# Wall-buckling pressure of a soft pad with tall square pores

I want the nominal pressure at which the straight walls between vertical square pores first become unstable. The plan is to fix the stress state before buckling, find the lowest buckling load of one wall, show that rigidly joined walls share that load, and convert wall stress to pad pressure.

## Premises and conventions

- The pores form a periodic square array and run along $z$ through a pad of height $h$. Each pore has clear side $l$, and each wall has thickness $t$. The pitch is $b=l+t$.
- The solid is isotropic and linearly elastic, with Young's modulus $E_s$ and Poisson ratio $\nu$, where $0\le\nu<1/2$. Strains before buckling are small.
- Each wall is a Kirchhoff plate whose width $b$ is measured between the midlines of the walls it meets.
- Compression is positive. The nominal pressure $P$ is force divided by the whole pad area, pore mouths included.
- The loaded faces are frictionless and the pad is free to expand sideways. The pressure is the same on both sides of every wall. I replace the free sideways expansion by its opposite in a later section.
- At the loaded edges a wall has no deflection and no applied bending moment.
- The vertical lines where walls meet stay straight during buckling, but they may twist about their own axis. The joints are rigid, so walls meeting at a right angle keep that angle.
- "Thin" means leading order in $\eta=t/l$. "Tall" means $h/b\to\infty$.

## Stress before buckling

A uniform uniaxial stress $\sigma$ along $z$ satisfies equilibrium and leaves the pore surfaces free of traction. Its sideways strain is the same everywhere in the solid, so the array expands without distortion. This is therefore the state before buckling, and no wall carries a horizontal force.

One period has area $b^2$, of which $b^2-l^2$ is solid. The force balance is $Pb^2=\sigma(b^2-l^2)$, so

$$
P=\phi\,\sigma,\qquad \phi=1-\frac{l^2}{(l+t)^2}=\frac{2\eta+\eta^2}{(1+\eta)^2}=2\eta+O(\eta^2).
$$

The leading term has a direct reading: each period owns two walls, each of area $lt$ to this order.

## Energy of one deflected wall

Take a wall occupying $0<x<b$, $0<z<h$, with deflection $w(x,z)$ normal to its plane. Its compressive force per unit width is $N=\sigma t$. The bending stiffness follows from the plane-stress modulus and the second moment of the thickness, with $y$ measured from the midplane:

$$
D=\frac{E_s}{1-\nu^2}\int_{-t/2}^{t/2}y^2\,dy=\frac{E_st^3}{12(1-\nu^2)} .
$$

Deflection shortens a vertical fibre by $\tfrac12\int w_z^2\,dz$ to second order, and the load does work through this shortening. The second-order change in potential energy is then

$$
\Pi=\frac D2\iint\left[(\nabla^2w)^2-2(1-\nu)(w_{xx}w_{zz}-w_{xz}^2)\right]dx\,dz-\frac N2\iint w_z^2\,dx\,dz .
$$

Additional in-plane displacements contribute a separate nonnegative energy at this order. Setting them to zero gives the least stable case.

The second term in the bracket integrates to zero, because

$$
w_{xx}w_{zz}-w_{xz}^2=\partial_x(w_xw_{zz})-\partial_z(w_xw_{xz}) .
$$

On the edges $x=0,b$ the deflection vanishes for all $z$, so $w_{zz}=0$ there. On the edges $z=0,h$ it vanishes for all $x$, so $w_x=0$ there. Both boundary contributions are zero. This used zero deflection on the edges and made no assumption about the edge slopes.

## Lowest load of one wall

Because $w$ vanishes on the edges, I expand it in sines:

$$
w=\sum_{m,n\ge1}A_{mn}\sin\frac{n\pi x}{b}\sin\frac{m\pi z}{h}.
$$

Let $\psi_{mn}$ be one of these sine products. Green's identity gives $\iint\psi_{mn}\nabla^2w=\iint w\nabla^2\psi_{mn}$, since both functions vanish on the boundary. The sine coefficients of $\nabla^2w$ are therefore $-\pi^2(n^2/b^2+m^2/h^2)A_{mn}$, whatever the edge slopes are. Orthogonality then gives

$$
\Pi=\frac{bh}{8}\sum_{m,n}A_{mn}^2\left[D\pi^4\left(\frac{n^2}{b^2}+\frac{m^2}{h^2}\right)^2-N\pi^2\frac{m^2}{h^2}\right].
$$

The wall is stable as long as every bracket is positive. A bracket reaches zero at

$$
N_{mn}=\frac{\pi^2D}{b^2}\,\frac{(n^2+q)^2}{q},\qquad q=\left(\frac{mb}{h}\right)^2 .
$$

This increases with $n$, so the lowest load has $n=1$. I write it as $N_{\rm cr}=k\pi^2D/b^2$. With $r=h/b$,

$$
k=\min_m\left(\frac rm+\frac mr\right)^2=4+\min_m\left(\frac rm-\frac mr\right)^2 .
$$

Hence $k\ge4$. For an upper bound, note that the intervals $m^2-m\le r^2\le m^2+m$ for $m=1,2,\dots$ cover all positive $r^2$. Some $m$ therefore satisfies $|r^2-m^2|\le m$, and for that $m$

$$
\left(\frac rm-\frac mr\right)^2=\frac{(r^2-m^2)^2}{m^2r^2}\le\frac1{r^2}.
$$

So

$$
4\le k\le4+\frac{b^2}{h^2},
$$

and a tall wall has $k=4$. Its vertical half-wavelength $h/m$ tends to $b$: the wall buckles into square panels. The critical stress is

$$
\sigma_{\rm cr}=\frac{4\pi^2D}{b^2t}=\frac{\pi^2}{3}\,\frac{E_s}{1-\nu^2}\left(\frac tb\right)^2 .
$$

## Why rigid joints act as simple supports

The joints are rigid, so I have to show that treating the wall edges as hinges is legitimate. The argument has two halves.

**No lower load exists.** The second-order energy of the array is the sum of the wall energies. Each wall energy is positive for every nonzero deflection that vanishes on the edges when $N<N_{\rm cr}$. Rigid joints restrict the allowed deflections further by tying the edge slopes together. A restriction cannot make a positive sum negative, so the array is stable below $N_{\rm cr}$.

**The load is reached.** I construct a deflection of the whole array in which each wall has its own lowest mode and all joint angles are preserved. Let $f(z)=\sin(m\pi z/h)$ with the minimizing $m$, and let $i,j$ be integers. Use $x,y$ as the two horizontal coordinates of the array.

- Walls on the lines $y=jb$ move in the $+y$ direction by $v=A(-1)^j\sin(\pi x/b)\,f(z)$.
- Walls on the lines $x=ib$ move in the $+x$ direction by $u=-A(-1)^i\sin(\pi y/b)\,f(z)$.

A small rotation $\omega$ about $z$ requires $v_x=\omega$ and $u_y=-\omega$. At the joint $(ib,jb)$ I find

$$
v_x=\frac{\pi A}{b}(-1)^{i+j}f(z)=-u_y .
$$

All four walls at the joint therefore turn through the same angle, and neighbouring joints turn in opposite senses. At the joint lines $v_{xx}=v_{zz}=0$, and likewise $u_{yy}=u_{zz}=0$, so no wall passes a bending moment to the joint. Simple support is thus a consequence of this alternating mode. Since each wall energy is zero at $N_{\rm cr}$, the array reaches neutral stability there.

## Conversion to nominal pressure

Multiplying the critical stress by the solid fraction gives, for tall walls in the midline model,

$$
P_{\rm mid}=\frac{\pi^2}{3}\,\frac{E_s}{1-\nu^2}\left(\frac{t}{l+t}\right)^2\left[1-\frac{l^2}{(l+t)^2}\right].
$$

In terms of $\eta=t/l$ this is

$$
P_{\rm mid}=\frac{2\pi^2}{3}\,\frac{E_s}{1-\nu^2}\,\eta^3\,\frac{1+\eta/2}{(1+\eta)^4}.
$$

The last fraction expands as $1-\tfrac72\eta+O(\eta^2)$. At leading order the buckling pressure is therefore

$$
\boxed{P_{\rm cr}=\frac{2\pi^2}{3}\,\frac{E_s}{1-\nu^2}\left(\frac tl\right)^3}
$$

Two powers of $t/l$ come from the wall stress and one from the solid fraction. Opening the pores to twice the side at fixed wall thickness divides this pressure by eight.

## If sideways expansion is blocked

Now I replace free sideways expansion by zero horizontal strain and keep the other premises. I work at leading order in $\eta$, so $b$ becomes $l$, and the small solid blocks at the joints drop out of the force balance.

A wall along $x$ has no stress normal to its faces. Setting its horizontal strain to zero gives

$$
0=\frac{\sigma_x-\nu\sigma}{E_s}\quad\Longrightarrow\quad\sigma_x=\nu\sigma .
$$

Deflection lengthens the horizontal fibres between the fixed joint lines and so releases elastic energy stored by the horizontal compression $\nu N$. To second order this energy is $\tfrac12\nu N\iint w_x^2\,dx\,dz$, so $Nw_z^2$ in $\Pi$ becomes $N(w_z^2+\nu w_x^2)$. The same sine expansion gives

$$
N_{mn}=\frac{\pi^2D}{l^2}\,\frac{(n^2+q)^2}{q+\nu n^2},\qquad q=\left(\frac{ml}{h}\right)^2 .
$$

For $n=1$ I use the identity

$$
(1+q)^2-4(1-\nu)(q+\nu)=\left[q-(1-2\nu)\right]^2\ge0 .
$$

The load factor is therefore at least $4(1-\nu)$. In the tall limit $q$ can approach $1-2\nu$, so this bound is the minimum. For general $n$, substituting $q=n^2q'$ multiplies the minimum by $n^2$, so $n=1$ remains lowest. The alternating joint rotations work as before, and

$$
P_{\rm blocked}=(1-\nu)P_{\rm cr}=\frac{2\pi^2}{3}\,\frac{E_s}{1+\nu}\left(\frac tl\right)^3 .
$$

The boxed formula thus belongs to a pad that can expand sideways. Blocking that expansion lowers the threshold by the factor $1-\nu$.

## Numerical illustration

I take a buffed pad with pores opened to $l=$ 200 µm and walls of $t=$ 10 µm. For the model solid I assume $E_s=$ 20 MPa and $\nu=$ 0.4, and I assume a pore height $h=$ 1.3 mm. The pressures below are results for this model.

The thickness ratio is $\eta=$ 0.0500. With free sideways expansion, the boxed formula gives

$$
P_{\rm cr}=19.6\ \text{kPa}.
$$

Keeping the finite wall thickness in the midline model gives $P_{\rm mid}=$ 16.5 kPa. The corresponding wall stress is 178 kPa, and the compressive strain at buckling is 0.00888. The height ratio is $h/b=$ 6.19, so the bound on $k$ shows that finite height raises the midline threshold by at most 0.65 percent.

With sideways expansion blocked, the leading-order tall-wall threshold is 11.7 kPa. At the assumed height, a mode with three vertical half-waves buckles at 11.8 kPa in the same leading-order model.

Compared with free sideways expansion, blocked expansion lowers the buckling pressure at every vertical half-wavelength shown and moves the minimum from 200 µm to 447 µm. The curves give the leading-order pressure for $n=1$ with $l=$ 200 µm, $t=$ 10 µm, $E_s=$ 20 MPa and $\nu=$ 0.4 held fixed, and treat the half-wavelength $h/m$ as continuous. The marked half-wavelength $h/3$, which belongs to three half-waves at the assumed height, lies close to the blocked minimum.

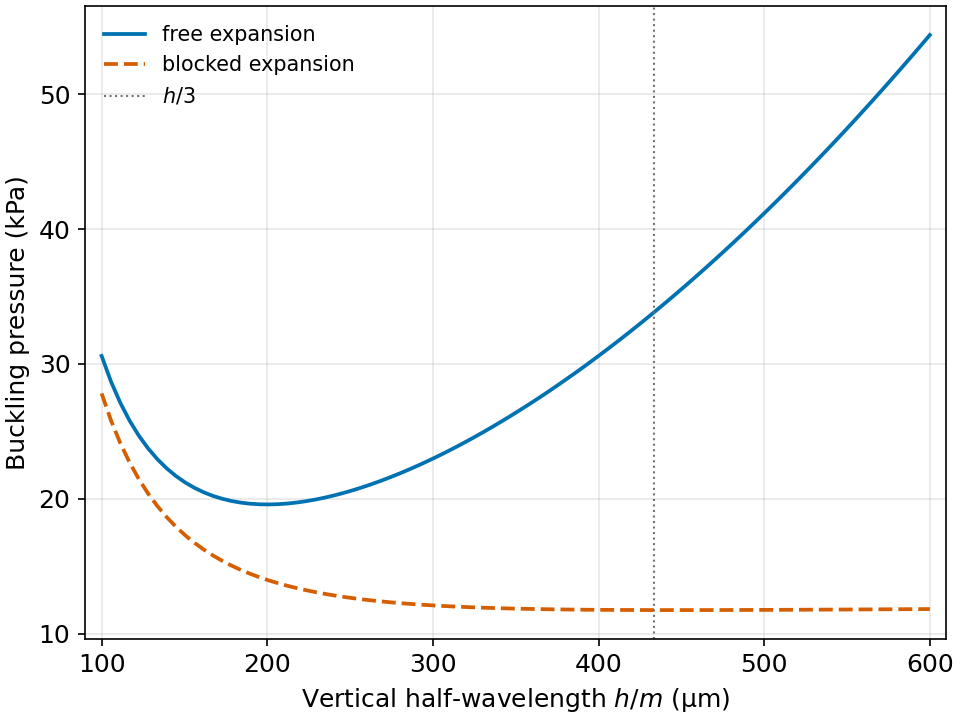

Finally, I assume a polishing pressure of 15 kPa. It lies below $P_{\rm mid}$, so the straight walls are stable when the pad can expand sideways. It lies above the three-half-wave load, so they are unstable when that expansion is blocked.